# Half-select write window: limits and scaling

## Model and dimensionless groups

I treat each free layer as a single domain of volume $V$ and in-plane magnetization $M_s$, with uniaxial anisotropy field $H_k$ (SI units). Easy axes are parallel, and all cells share $M_sV$. One line applies $H_e$ along the easy axis, against the stored bit; the crossing line applies $H_h$ along the hard axis. A selected cell feels both, a half-selected cell one. The fields rise and fall together, slowly enough for the magnetization to follow a local energy minimum. With $\theta$ measured from the stored direction,

$$\frac{E}{\tfrac12\mu_0M_sH_kV}=\sin^2\theta+2a\cos\theta-2b\sin\theta,\qquad a=\frac{H_e}{H_k},\quad b=\frac{H_h}{H_k}.$$

Using the mean $\bar H_k$ and temperature $T$, I form

$$h=\frac{H_e}{\bar H_k},\quad \rho=\frac{H_h}{H_e},\quad k=\frac{H_k}{\bar H_k},\quad \Delta=\frac{\mu_0M_s\bar H_kV}{2k_BT}.$$

I begin at $T=0$, where the energy prefactor drops out and every threshold scales with $\bar H_k$.

## The window

The stored minimum disappears when $\partial_\theta E=\partial_\theta^2E=0$. This gives $a=\cos^3\theta$ and $b=\sin^3\theta$, the Stoner–Wohlfarth astroid

$$a^{2/3}+b^{2/3}=1.$$

For equal fields $H$, a selected cell therefore switches above $H_k/c$, with $c=2\sqrt2$. An easy-axis half-selected cell switches at $a=1$. A hard-axis half-selected cell tilts to $\sin\theta=b$ and loses its bit when the two minima merge at $b=1$. Hence

$$\boxed{\frac{H_{k,\max}}{2\sqrt2}<H<H_{k,\min}}$$

and a window requires $r=H_{k,\max}/H_{k,\min}<2\sqrt2$.

## Bounded spread

For $1-\delta\le k\le1+\delta$, the width in units of $\bar H_k$ is

$$w=1-\delta-\frac{1+\delta}{c}=\left(1-\frac1c\right)\left(1-\frac{\delta}{\delta_c}\right),\qquad \delta_c=\frac{c-1}{c+1}.$$

It falls linearly from 0.646 for identical cells to zero at $\delta_c=$ 0.478, where the edges meet at $h_*=2/(c+1)$.

For my model of the NiFe ellipse, $\bar H_k=$ 4 kA/m. Reading its 10 percent spread as the half-width $\delta$, I get $r=$ 1.22 and a window from 1.56 to 3.60 kA/m.

## Unequal fields

Selection now requires $H_e>H_{k,\max}(1+\rho^{2/3})^{-3/2}$, and half-selection requires $\max(1,\rho)H_e<H_{k,\min}$. The limiting ratio is

$$r_c(\rho)=\frac{(1+\rho^{2/3})^{3/2}}{\max(1,\rho)}\simeq\begin{cases}1+\tfrac32\rho^{2/3},&\rho\ll1,\\[2pt]1+\tfrac32\rho^{-2/3},&\rho\gg1.\end{cases}$$

It rises up to $\rho=1$ and is invariant under $\rho\to1/\rho$, so equal fields tolerate the largest spread. At this crossover the limiting disturbance passes from the easy-axis line to the hard-axis line. For $r<c$, a window exists between $\rho_0=(r^{2/3}-1)^{3/2}$ and $1/\rho_0$, here 0.0542 and 18.5. From now on I set $\rho=1$.

## Gaussian spread and array size

Next I take $k$ to be independent Gaussian variables with standard deviation $s$, and fix the drive at $h_*$. A cell works if $|k-1|<\delta_c$; I count all others as failures. With $z=\delta_c/s$, their fraction is

$$p=\operatorname{erfc}\frac{z}{\sqrt2}\simeq\sqrt{\frac2\pi}\,\frac{e^{-z^2/2}}{z}\left(1-\frac1{z^2}\right),$$

where the expansion follows from integration by parts for $s\ll\delta_c$.

An array of $N$ cells is faultless with probability $(1-p)^N=e^{-N/N_\times}$, where $N_\times=-1/\ln(1-p)$. This is approximately $1-N/N_\times$ for small arrays and exponentially small for $N\gg N_\times$. Reading the spread as $s=$ 10 percent, I find a drive of 2.09 kA/m, $z=$ 4.78, $p=$ 1.79 × 10⁻⁶ and a crossover at $N_\times=$ 5.6 × 10⁵ cells.

For large $N$, I impose one expected failure, $Np=1$, take logarithms and iterate once:

$$z^2\simeq2\ln N-\ln(\pi\ln N).$$

The tolerable $s$ thus shrinks as $(\ln N)^{-1/2}$ at leading order. For $N=$ 10⁹ it is 7.8 percent.

## Thermal activation

I return to bounded spread. For easy-axis half-selection, the minimum at $\theta=0$ and maximum at $\cos\theta=a$ differ in reduced energy by $(1-a)^2$. For hard-axis half-selection, the minimum at $\sin\theta=b$ and maximum at $\theta=\pi/2$ differ by $(1-b)^2$. Both barriers equal $\Delta(k-h)^2/k$ in units of $k_BT$. This increases with $k$ for $k>h$, so the softest cell governs.

I assume Arrhenius escape with a constant attempt time $\tau_0$, and allow at most $P$ expected escapes per cell during a cumulative half-select time $t$. The barrier must then exceed $L=\ln[t/(\tau_0P)]$. I still require selected cells to cross the astroid. With $\epsilon=L/\Delta$,

$$\frac{1+\delta}{c}<h<1-\delta-\sqrt{\epsilon(1-\delta)}.$$

Equating the edges and writing $y=\sqrt{1-\delta}$ gives $(c+1)y^2-c\sqrt\epsilon\,y-2=0$, so the tolerable half-width is

$$\delta_T=1-\left[\frac{c\sqrt\epsilon+\sqrt{c^2\epsilon+8(c+1)}}{2(c+1)}\right]^2.$$

It vanishes at $\Delta_c=L/(1-1/c)^2$; below this value even identical cells have no window. Expanding at both ends,

$$\delta_T\simeq\begin{cases}\delta_c-\dfrac{c}{c+1}\sqrt{\dfrac{h_*L}{\Delta}},&\Delta\gg\Delta_c,\\[10pt]\dfrac{c-1}{c+3}\left(\dfrac{\Delta}{\Delta_c}-1\right),&\Delta\to\Delta_c^+.\end{cases}$$

The width lost to activation, $\sqrt{\epsilon(1-\delta)}$, equals the width lost to spread, $(1+1/c)\delta$, at the crossover

$$\Delta_\times=\frac{L(1-\delta)}{(1+1/c)^2\delta^2}.$$

For the model I assume $M_s=$ 800 kA/m, full axes of 600 and 300 nm, thickness 3 nm, $T=$ 300 K, $\tau_0=$ 1 ns, $t=$ 1 s and $P=$ 10⁻⁹. These give:

| Quantity | Model value |
|---|---|
| $L$ | 41.4 |
| $\Delta$ | 206 |
| $\Delta_c$ | 99.2 |
| $\Delta_\times$ | 2040 |
| $\delta_T$ | 0.177 |
| Write window | 1.56 to 1.90 kA/m |

Since $\Delta<\Delta_\times$, activation removes more of this model's window than the spread does. The window closes at $\Delta=L(1-\delta)/w^2=$ 143. At fixed $M_s$, $\bar H_k$, $\delta$, $L$ and $T$, this happens when the volume shrinks to 69 percent of its assumed value.

The plot below shows $\delta_T$ against $\Delta$ at fixed $L=$ 41.4, together with its large-$\Delta$ expansion; a window exists only under the full curve. That curve rises from zero at $\Delta_c$, passes the model's spread $\delta=$ 0.1 at $\Delta=$ 143, and approaches the zero-temperature limit $\delta_c$ only as $\Delta^{-1/2}$. At the model's $\Delta=$ 206, the expansion still overestimates the tolerable half-width, giving 0.238 instead of 0.177.

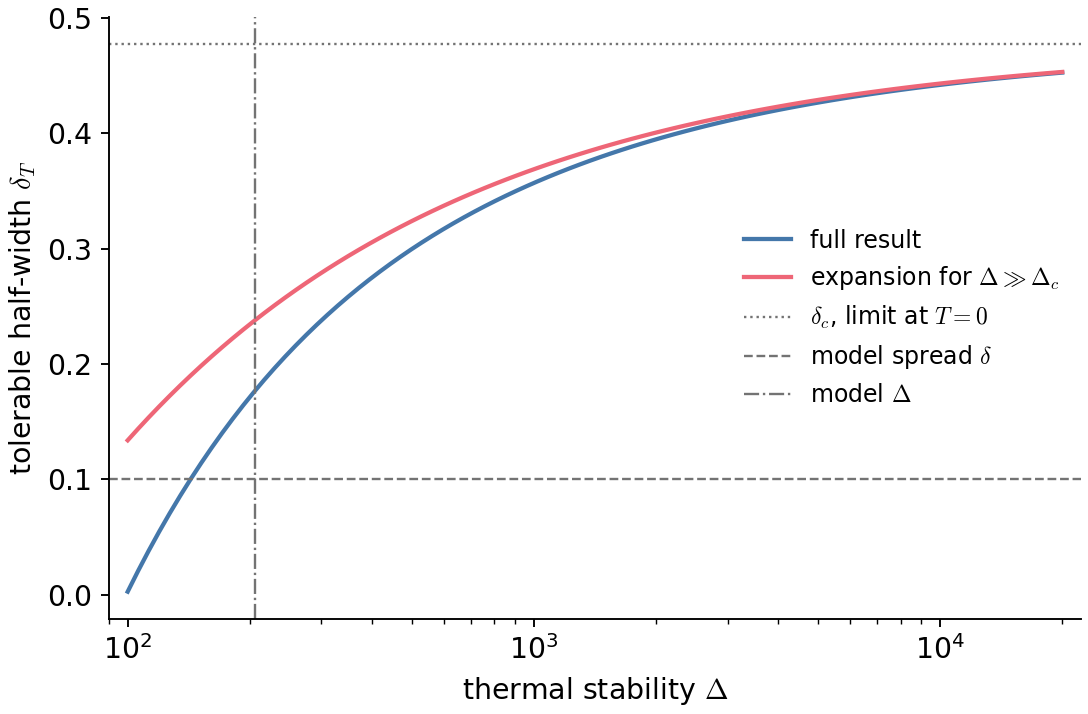

